\section*{Problem: one midpoint step towards a vortex}

A model cobalt nanodot has eight equal cells, evenly spaced on a circle. Cell $i$ carries a vector $\mathbf m_i$ with $|\mathbf m_i|=1$ and a moment $\mu=M_sV$, where $M_s$ is the magnetisation and $V$ the cell volume. At each cell, $\hat{\mathbf r}_i,\hat{\boldsymbol\varphi}_i,\hat{\mathbf z}$ are the right-handed radial, azimuthal and axial unit vectors. The vortex state is $\mathbf m_i=\hat{\boldsymbol\varphi}_i$. The energy is
\begin{equation}
E=\mu\sum_{i=1}^{8}\Big[\tfrac12B_r(\mathbf m_i\cdot\hat{\mathbf r}_i)^2+\tfrac12B_z(\mathbf m_i\cdot\hat{\mathbf z})^2-B_x\,\mathbf m_i\cdot\mathbf m_{i+1}\Big],
\qquad \mathbf m_9=\mathbf m_1 .
\end{equation}

\textbf{Data.}
\begin{itemize}
\item Spin moment of hcp cobalt: $1.57\,\mu_B$ per atom (compiled value, Fu 2018). The model builds $\mu$ from aligned spin moments.
\item Assumed model parameters: $700$ atoms per cell, $g=2$, damping $\alpha=0.02$, $B_r=0.6$ T, $B_z=1$ T, $B_x=0.4$ T.
\item Time step: $\Delta t=2$ ps.
\item Start: every cell has the components $\mathbf u=(0.6,\,0.8,\,0)$ along $(\hat{\mathbf r}_i,\hat{\boldsymbol\varphi}_i,\hat{\mathbf z})$.
\end{itemize}

The Gilbert equation, with $\gamma=g\mu_B/\hbar>0$, is
\begin{equation}
\dot{\mathbf m}_i=-\gamma\,\mathbf m_i\times\mathbf B_i+\alpha\,\mathbf m_i\times\dot{\mathbf m}_i,
\qquad \mathbf B_i=-\frac1\mu\frac{\partial E}{\partial\mathbf m_i}.
\end{equation}

(a) Derive the length and energy laws of the implicit midpoint rule. (b) Take one step and find the energy change. (c) Show that repeated steps lead to the vortex.

\section*{Solution}

\subsection*{(a) The two laws}

Let $\mathbf m_i'$ be the new vector, $\mathbf d_i=\mathbf m_i'-\mathbf m_i$ and $\mathbf w_i=\tfrac12(\mathbf m_i+\mathbf m_i')$. The midpoint rule reads
\begin{equation}
\mathbf d_i=-\gamma\Delta t\,\mathbf w_i\times\mathbf B_i(\mathbf w)+\alpha\,\mathbf w_i\times\mathbf d_i .
\label{eq:mid}
\end{equation}

\textbf{Predict:} which dot product isolates the change of length?

Take the product with $\mathbf w_i$. Both terms on the right vanish, so
\begin{equation}
0=\mathbf w_i\cdot\mathbf d_i=\tfrac12\big(|\mathbf m_i'|^2-|\mathbf m_i|^2\big).
\end{equation}
Each cell keeps its length.

For the energy, write $\mathbf m'=\mathbf w+\tfrac12\mathbf d$ and $\mathbf m=\mathbf w-\tfrac12\mathbf d$. If $E$ is time-independent and at most quadratic, its expansion about $\mathbf w$ stops at second order. The even terms cancel in the difference:
\begin{equation}
E(\mathbf m')-E(\mathbf m)=\sum_i\frac{\partial E}{\partial\mathbf m_i}\bigg|_{\mathbf w}\cdot\mathbf d_i=-\mu\sum_i\mathbf B_i(\mathbf w)\cdot\mathbf d_i .
\label{eq:quad}
\end{equation}

\textbf{Predict:} which vector, dotted into \eqref{eq:mid}, gives $\mathbf B_i\cdot\mathbf d_i$?

Group the right side as $\mathbf d_i=-\mathbf w_i\times(\gamma\Delta t\,\mathbf B_i-\alpha\mathbf d_i)$. The product with the bracket is zero, hence $\gamma\Delta t\,\mathbf B_i\cdot\mathbf d_i=\alpha|\mathbf d_i|^2$. Insert this in \eqref{eq:quad}:
\begin{equation}
\boxed{\;E(\mathbf m')-E(\mathbf m)=-\frac{\alpha\mu}{\gamma\Delta t}\sum_i|\mathbf m_i'-\mathbf m_i|^2\;}
\label{eq:law}
\end{equation}
No expansion in $\Delta t$ was made. Both laws hold for every $\Delta t>0$ and every solution of \eqref{eq:mid}.

\subsection*{(b) One step}

\textbf{Reduce eight cells to one.} Seek a solution with the same local components in all cells. Neighbours are turned by $\theta=\pi/4$, so their sum has the local components $(2w_r\cos\theta,\,2w_\varphi\cos\theta,\,2w_z)$. The field is therefore
\begin{equation}
\mathbf B=2B_x\cos\theta\,\mathbf w-B_rw_r\hat{\mathbf r}-B_pw_z\hat{\mathbf z},
\qquad B_p=B_z-2B_x(1-\cos\theta)=0.766\ \text{T}.
\end{equation}
The part along $\mathbf w$ exerts no torque. With $\gamma=0.176\ \text{ps}^{-1}\,\text{T}^{-1}$,
\begin{equation}
\kappa_r=\gamma\Delta t\,B_r=0.211,\qquad \kappa_z=\gamma\Delta t\,B_p=0.269,
\end{equation}
both without unit. Put $\mathbf d=2(\mathbf w-\mathbf u)$ into \eqref{eq:mid} and use $\mathbf w\times\mathbf w=0$:
\begin{equation}
\mathbf w=\mathbf u+\tfrac12\,\mathbf w\times(\kappa_rw_r\hat{\mathbf r}+\kappa_zw_z\hat{\mathbf z})-\alpha\,\mathbf w\times\mathbf u .
\label{eq:iter}
\end{equation}

\textbf{Predict:} put $\mathbf w=\mathbf u$ on the right. Does the moment tip up or down?

The axial component becomes $-\tfrac12\kappa_ru_ru_\varphi<0$, so it tips down. In components, with $u_z=0$, \eqref{eq:iter} reads
\begin{align}
w_r&=u_r+\tfrac12\kappa_zw_\varphi w_z+\alpha u_\varphi w_z,\nonumber\\
w_\varphi&=u_\varphi-\tfrac12(\kappa_z-\kappa_r)w_rw_z-\alpha u_rw_z,\\
w_z&=-\tfrac12\kappa_rw_rw_\varphi-\alpha(u_\varphi w_r-u_rw_\varphi).\nonumber
\end{align}
For given $w_z$ the first two lines are linear in $w_r$ and $w_\varphi$. Their solution turns the third line into one equation for $w_z$, which is solved numerically for a root between $-1/5$ and $0$. Then $\mathbf u'=2\mathbf w-\mathbf u$ gives
\begin{equation}
\mathbf u'=(0.5876,\;0.8029,\;-0.1002),\qquad |\mathbf u'|=1.000000,\qquad |\mathbf d|^2=0.01020.
\end{equation}

\textbf{Apply the energy law.} The cell moment is $\mu=700\times 1.57\,\mu_B=1099\,\mu_B$. The prefactor has the unit $(\text{J/T})/(\text{s}^{-1}\,\text{T}^{-1}\,\text{s})=\text{J}$, and its value is
\begin{equation}
\frac{\alpha\mu}{\gamma\Delta t}=3.62\ \text{meV}.
\end{equation}
Eight equal cells then give
\begin{equation}
\Delta E=-8\,(3.62\ \text{meV})(0.01020)=-0.295\ \text{meV}.
\end{equation}

\textbf{Check it independently.} Evaluating the energy sum before and after the step, without \eqref{eq:law}, gives $E(\mathbf u')-E(\mathbf u)=-0.295$ meV.

\subsection*{(c) Where the steps lead}

For symmetric unit vectors, eliminate $u_\varphi^2=1-u_r^2-u_z^2$. The energy above the vortex is
\begin{equation}
E-E_{\text{vortex}}=4\mu\,(B_ru_r^2+B_pu_z^2).
\label{eq:excess}
\end{equation}
At the start this is $55.0$ meV, of which the first step removes $0.54$ per cent.

\textbf{Predict:} could a later step jump to the reversed vortex, $u_\varphi=-1$?

Suppose that every step is solved within the symmetric family. By \eqref{eq:law} the excess energy never rises. Here $0<B_r<B_p$, so \eqref{eq:excess} gives $B_r(1-u_\varphi^2)\le B_r\,(0.6)^2$ at all later steps, and thus $|u_\varphi|\ge 0.8$. A reversal would need $|\mathbf d|\ge 1.60$. But no step can release more than the initial excess, so
\begin{equation}
|\mathbf d|\le\sqrt{\frac{\gamma\Delta t\,B_r\,(0.6)^2}{2\alpha}}=1.38.
\end{equation}
This is too short for a reversal, and $u_\varphi$ stays positive.

The exclusion of a jump to the reversed vortex rests on comparing two lengths, plotted here against $\Delta t$ together with the length of the first step, for the same start and fixed $\alpha=0.02$, $B_r=0.6$ T, $B_z=1$ T and $B_x=0.4$ T. The bound grows as $\sqrt{\Delta t}$ and reaches the length needed for a reversal at $\Delta t=2.70$ ps; beyond this the energy argument alone no longer excludes a jump. The first step itself stays far below both lengths over the whole range shown.

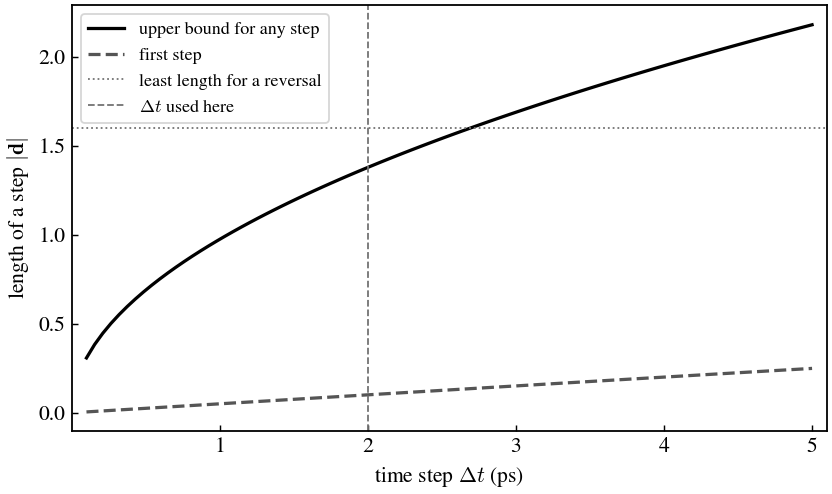

The energy is bounded below, so the sum of $|\mathbf d|^2$ over all steps is finite and $\mathbf d\to0$. Equation \eqref{eq:mid} then forces $\mathbf u\times\mathbf B(\mathbf u)\to0$. Since $0$, $B_r$ and $B_p$ differ, every limit point lies along one of the three local axes. The condition $u_\varphi\ge 0.8$ leaves $\mathbf u=\hat{\boldsymbol\varphi}$: the model dot relaxes to the vortex in which $\mathbf m_i=\hat{\boldsymbol\varphi}_i$.

\textbf{Answer.} The first step keeps every $|\mathbf m_i|=1$ and changes the energy of the model dot by $-0.295$ meV.